Surface energy lines of a compound: a model of GaAs(001) from the As-rich to the Ga-rich limit

PROBLEM

A GaAs(001) surface is held at T = 800 K in equilibrium with the crystal beneath it and with reservoirs of Ga and As atoms. It can adopt one of five reconstructions, numbered 1 to 5. Their cells, compositions and free energies, and the formation free energy of the compound, are assumed parameters of a model. The numerical results therefore belong to this model surface.

The premises are as follows.

• The temperature is fixed. Pressure–volume terms of the condensed phases are left out, so their Helmholtz and Gibbs free energies are not distinguished.
• Each reconstruction has a fixed composition and a free energy that does not depend on the chemical potentials.
• The crystal is a slab with two equivalent faces, thick enough for its interior to be bulk. The free energy F and the atom numbers N_Ga and N_As refer to half the slab, taken over one surface cell of area S.
• The arsenic vapour contains As₂, treated as an ideal gas in equilibrium with the surface.

Let g be the free energy of bulk GaAs per formula unit, and let g_Ga and g_As be the free energies per atom of the condensed elements. Forming one formula unit from the elements lowers the free energy by

D = g_Ga + g_As − g,

with the assumed value D = 0.70 eV. The unreconstructed surface is a square net of sites with an assumed spacing d = 0.40 nm, so a cell of M sites has the area S = Md². Each reconstruction is specified by M, by its gallium excess n = N_Ga − N_As, and by the energy

W = F − N_As g − n g_Ga.

The assumed values are:

Structure 1: M = 8, n = −10, W = 12.8 eV
Structure 2: M = 8, n = −2, W = 8.4 eV
Structure 3: M = 8, n = 0, W = 8.2 eV
Structure 4: M = 16, n = 4, W = 15.2 eV
Structure 5: M = 8, n = 6, W = 8.0 eV

(a) Find the allowed range of the gallium chemical potential μ_Ga.
(b) Derive the surface energy of each reconstruction as a function of μ_Ga.
(c) Show that the lowest surface energy is concave in μ_Ga, and deduce how the composition of the stable surface changes.
(d) Find the stable structures, the transition points and the surface energies there.
(e) Express the transition points as As₂ pressures.
(f) Find how far W of structure 3 must fall for that structure to become stable, and find its range of stability if W falls by an assumed 0.30 eV.

SOLUTION

At each line marked "Predict", settle on an answer before reading on.

(a) The allowed range

Predict: there are two chemical potentials, μ_Ga and μ_As. How many can be chosen independently?

One can. Moving a Ga atom and an As atom from the reservoirs into the bulk changes the total free energy by g − μ_Ga − μ_As. In equilibrium this change vanishes, so

μ_Ga + μ_As = g.   (1)

Take as the independent variable

Δμ = μ_Ga − g_Ga.

Equation (1) and the definition of D then give

μ_As − g_As = −D − Δμ.   (2)

Predict: what happens if either chemical potential exceeds the free energy per atom of its condensed element?

Atoms then lower the total free energy by leaving the reservoir and forming that element. Stability against condensed gallium requires Δμ ≤ 0. Stability against condensed arsenic requires μ_As ≤ g_As, which by (2) means Δμ ≥ −D. The window is

−D ≤ Δμ ≤ 0.   (3)

Its left end, Δμ = -0.70 eV, is the As-rich limit. Its right end, Δμ = 0, is the Ga-rich limit.

(b) One straight line for each reconstruction

Predict: two reconstructions contain different numbers of atoms. Does the lower F identify the more stable one?

It does not, because the atoms that make up the difference come from the reservoirs, whose free energy changes too. At fixed temperature and chemical potentials, equilibrium minimises the grand potential F − μ_Ga N_Ga − μ_As N_As. By (1), bulk material contributes zero to this quantity, so what remains belongs to the surface. The surface energy of reconstruction i is this remainder per unit area:

γᵢ = (F − μ_Ga N_Ga − μ_As N_As)/S,   (4)

where F, the atom numbers and S are those of structure i. Substituting μ_As = g − μ_Ga gives

γᵢ = [F − N_As g − (N_Ga − N_As) μ_Ga]/S.

Now put μ_Ga = g_Ga + Δμ. The terms without Δμ add up to W, and

γᵢ = (Wᵢ − nᵢ Δμ)/Sᵢ = γᵢ° − σᵢ Δμ.   (5)

Here γᵢ° = Wᵢ/Sᵢ is the surface energy at the Ga-rich limit, and σᵢ = nᵢ/Sᵢ is the gallium excess per unit area. Both are constants at fixed T, so (5) is a straight line of slope

dγᵢ/dμ_Ga = −(N_Ga − N_As)/S = −σᵢ.   (6)

A surface with excess gallium has a falling line, and one with excess arsenic has a rising line. A surface with n = 0 has a horizontal line.

Predict: does the line change if the slab is made thicker?

It stays the same. Each added formula unit raises F by g and raises both atom numbers by one, which leaves n and W unchanged.

One site occupies d² = 0.160 nm². Structure 4 has S = 2.56 nm², and the other four have S = 1.28 nm². For structure 1,

γ₁° = 12.8 eV / 1.28 nm² = 10 eV/nm²,
σ₁ = −10 / 1.28 nm² = −7.81 nm⁻².

The same divisions give the other lines, and (5) gives their values at the As-rich limit:

Structure 1: γ° = 10 eV/nm², σ = −7.81 nm⁻², γ(−D) = 4.53 eV/nm²
Structure 2: γ° = 6.56 eV/nm², σ = −1.56 nm⁻², γ(−D) = 5.47 eV/nm²
Structure 3: γ° = 6.41 eV/nm², σ = 0, γ(−D) = 6.41 eV/nm²
Structure 4: γ° = 5.94 eV/nm², σ = 1.56 nm⁻², γ(−D) = 7.03 eV/nm²
Structure 5: γ° = 6.25 eV/nm², σ = 4.69 nm⁻², γ(−D) = 9.53 eV/nm²

The structures are numbered in order of increasing σ. Structure 4 has the largest W but the smallest γ°, so cells of different size must be compared per unit area.

(c) The lower envelope

At each Δμ the stable structure is the one with the lowest line. The equilibrium surface energy is the lower envelope

γ(Δμ) = min over i of γᵢ(Δμ).

Predict: can the envelope dip below the chord that joins two of its points?

It cannot. Take two values x < y of Δμ and a point between them, z = λx + (1 − λ)y with 0 ≤ λ ≤ 1. Let k be the structure that is stable at z. Its line is straight, so

γ(z) = γₖ(z) = λγₖ(x) + (1 − λ)γₖ(y).

No line lies below the envelope, so γₖ(x) ≥ γ(x) and γₖ(y) ≥ γ(y). Therefore

γ(z) ≥ λγ(x) + (1 − λ)γ(y),   (7)

which is the definition of a concave function.

Predict: could some choice of energies make the stable surface lose gallium excess as μ_Ga rises?

Let structure i be stable at x and structure j at y > x. Then

γⱼ(x) − γᵢ(x) ≥ 0 and γᵢ(y) − γⱼ(y) ≥ 0.

Add these inequalities and insert (5). The intercepts cancel, leaving

(σⱼ − σᵢ)(y − x) ≥ 0.   (8)

Hence σⱼ ≥ σᵢ, whatever the energies are. The gallium excess is constant along each straight piece of the envelope and jumps upward at each corner, where the slope −σ jumps downward.

(d) The sequence of stable structures

Setting γᵢ = γⱼ in (5) gives the crossing point of two lines:

Δμᵢⱼ = (γⱼ° − γᵢ°)/(σⱼ − σᵢ).   (9)

If σⱼ > σᵢ, line j is the lower of the two to the right of this point. The envelope can thus be built from left to right. Start with the lowest line at the As-rich limit, find its crossings with all lines of larger σ, and switch at the leftmost crossing. By (8), lines of smaller σ need no further attention.

The values of γ(−D) show that structure 1 is stable at the As-rich limit. It crosses line 2 at

Δμ₁₂ = (−3.44 eV/nm²)/(6.25 nm⁻²) = -0.550 eV.

Its crossings with lines 3, 4 and 5 lie further right, at -0.460 eV, -0.433 eV and -0.300 eV. Structure 2 therefore takes over at Δμ₁₂.

Predict: structure 3 is next in composition. Must it be next on the envelope?

It need not be, since (8) fixes the order of the structures that appear but allows some to be skipped. The crossings of line 2 are

Δμ₂₃ = -0.100 eV, Δμ₂₄ = -0.200 eV, Δμ₂₅ = -0.050 eV.

The leftmost is Δμ₂₄, so the surface passes directly from structure 2 to structure 4.

Predict: structure 5 has the largest gallium excess. Is it the stable one at the Ga-rich limit?

Line 5 crosses line 4 at Δμ₄₅ = 0.100 eV. This value is positive and lies outside the window (3), so condensed gallium becomes stable before structure 5 does. The result is:

Structure 1 is stable from -0.700 eV to -0.550 eV.
Structure 2 is stable from -0.550 eV to -0.200 eV.
Structure 4 is stable from -0.200 eV to 0.

The gallium excess rises by 6.250 nm⁻² at the first transition and by 3.125 nm⁻² at the second. Equation (5) gives the surface energy at the ends and corners of the envelope:

As-rich limit: 4.53 eV/nm² = 0.726 J/m²
Transition 1 → 2: 5.70 eV/nm² = 0.914 J/m²
Transition 2 → 4: 6.25 eV/nm² = 1.00 J/m²
Ga-rich limit: 5.94 eV/nm² = 0.951 J/m²

The envelope rises while σ is negative and falls once σ is positive. Its maximum is at the transition 2 → 4, where σ changes sign.

The plot below shows lines 1 to 4 and the lower envelope γ at T = 800 K, from the As-rich limit on the left to the Ga-rich limit on the right; line 5, which lies above the envelope throughout this window, is left out. The envelope follows lines 1, 2 and 4 in turn, and its slope drops at the corners Δμ = -0.550 eV and -0.200 eV. The horizontal line 3 passes just above the maximum, so structure 3 is never stable.

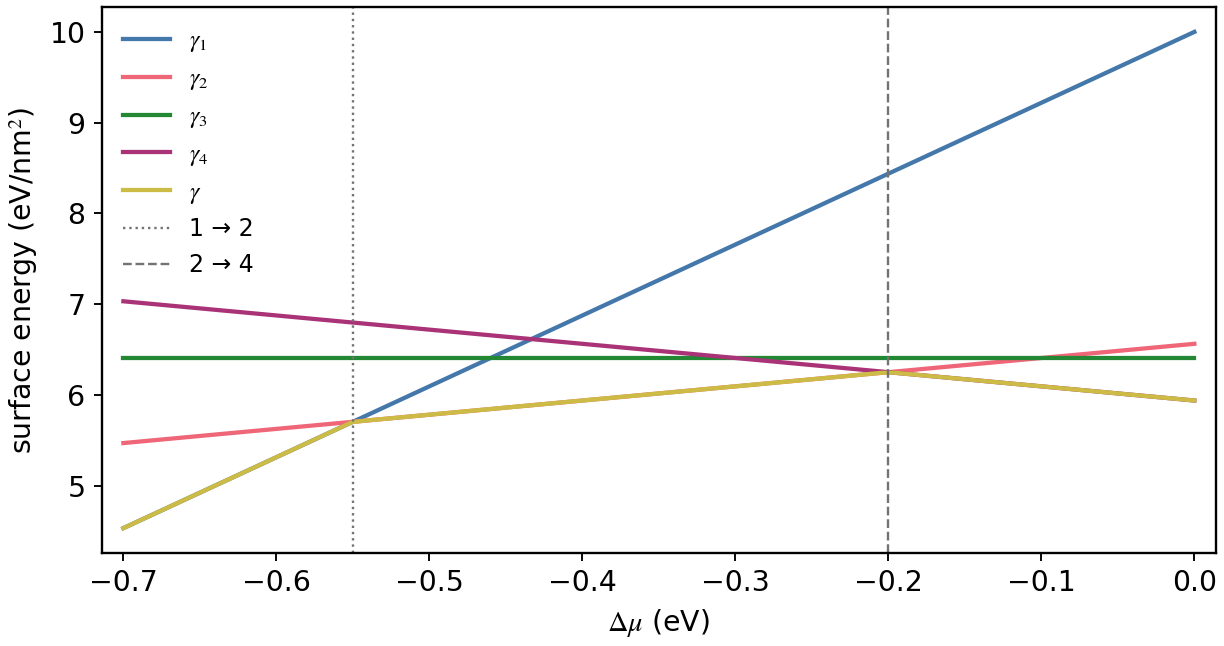

As a check, integrate the slope (6) across the three pieces:

γ(0) − γ(−D) = −σ₁(Δμ₁₂ + D) − σ₂(Δμ₂₄ − Δμ₁₂) − σ₄(0 − Δμ₂₄) = 1.41 eV/nm².

Subtracting the two end values directly gives the same 1.41 eV/nm².

(e) The transitions as arsenic pressures

Predict: to raise μ_Ga at fixed temperature, must the As₂ pressure go up or down?

Let p be the As₂ partial pressure, and let pₛ be its value in equilibrium with condensed arsenic at T. An As₂ molecule has the chemical potential 2μ_As, which equals 2g_As at p = pₛ. With k_B the Boltzmann constant, the ideal-gas law for the chemical potential gives

2μ_As = 2g_As + k_B T ln(p/pₛ).

Combining this with (2),

p/pₛ = exp[−2(Δμ + D)/(k_B T)].   (10)

Raising μ_Ga thus means lowering p. With k_B T = 0.0689 eV:

As-rich limit: Δμ + D = 0, p/pₛ = 1
Transition 1 → 2: Δμ + D = 0.150 eV, p/pₛ = 0.0129
Transition 2 → 4: Δμ + D = 0.500 eV, p/pₛ = 5.02 × 10⁻⁷
Ga-rich limit: Δμ + D = 0.700 eV, p/pₛ = 1.51 × 10⁻⁹

Lowering the pressure through equilibrium states takes the model surface through structures 1, 2 and 4 in that order. Below the last pressure the compound is unstable against decomposition into condensed gallium and arsenic vapour.

(f) Bringing structure 3 onto the envelope

Predict: at which Δμ does the horizontal line 3 come closest to the envelope?

It comes closest at the maximum of the envelope, Δμ₂₄. There γ₂ = γ₄, and since σ₂ = −σ₄, equation (5) shows that their common value is (γ₂° + γ₄°)/2. The smallest gap is

δ = γ₃° − (γ₂° + γ₄°)/2 = 0.156 eV/nm².

Structure 3 gains a range of stability once W₃ falls by more than δS₃ = 0.200 eV per cell.

A fall of 0.30 eV exceeds this threshold. It shifts line 3 down to γ₃° = 6.17 eV/nm² without changing its slope. Equation (9) now gives Δμ₂₃ = -0.250 eV and Δμ₃₄ = -0.150 eV, and structure 3 is stable between these values. The sequence becomes 1, 2, 3, 4, again in order of increasing σ, as (8) requires.

The derivations of (6), (7) and (8) used none of the numerical data. Under the stated premises they hold for any compound AB in equilibrium with its bulk at fixed T: each reconstruction has dγ/dμ_A = −(N_A − N_B)/S, the lower envelope is concave in μ_A, and the excess of A per unit area on the stable surface cannot decrease as μ_A rises.